You can get the decision from panel (b): pick your tolerance, then read off where each curve stays inside it. The donor here is nitrogen in 4H-SiC, whose 1s level splits into a singlet and, higher by $\Delta$, a doublet. The full 1s count, for independent donors in equilibrium, weights the neutral state by $g=2+4e^{-\Delta/kT}$, with energies taken from the singlet. Each curve divides a constant-factor shortcut by that count.

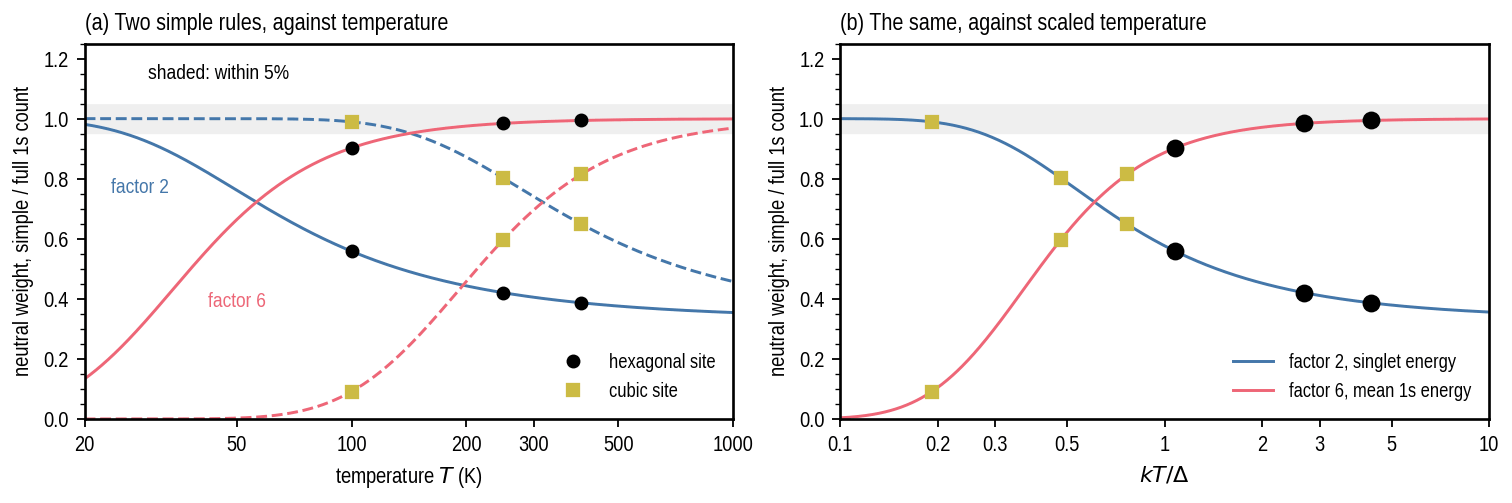

For 5% accuracy, follow the blue curve from the left until it drops out of the grey band, then find where the salmon curve enters:

- **$kT/\Delta$ below about 0.27:** use 2 with the singlet energy.
- **$kT/\Delta$ above about 1.5:** use 6 with the mean 1s energy, $2\Delta/3$ above the singlet. This reference cancels the error linear in $\Delta/kT$.
- **In between:** use the full $g$.

To see what the middle range costs, read the height where the two curves cross. Its distance below 1 is the error left even if you always choose the better shortcut, and it is more than five times your tolerance.

For kelvin, multiply by $\Delta/k$. With the rough value $\Delta=8$ meV for the hexagonal site, the limits are about 25 K and 140 K. For the cubic site, $\Delta=45$ meV moves them to about 140 K and 800 K.

Now look near 140 K in panel (a), where solid salmon enters the band almost exactly as dashed blue leaves it. There, both shortcuts are good enough, but on different sites: 6 for hexagonal, 2 for cubic. A single shortcut for the whole crystal has to wait for the colder or hotter extreme.

One caution: the 5% is measured against the 1s count alone. At 300 K, one standard estimate of the higher bound states adds about 20% to the hexagonal $g$, so being inside the band there doesn't guarantee 5% overall.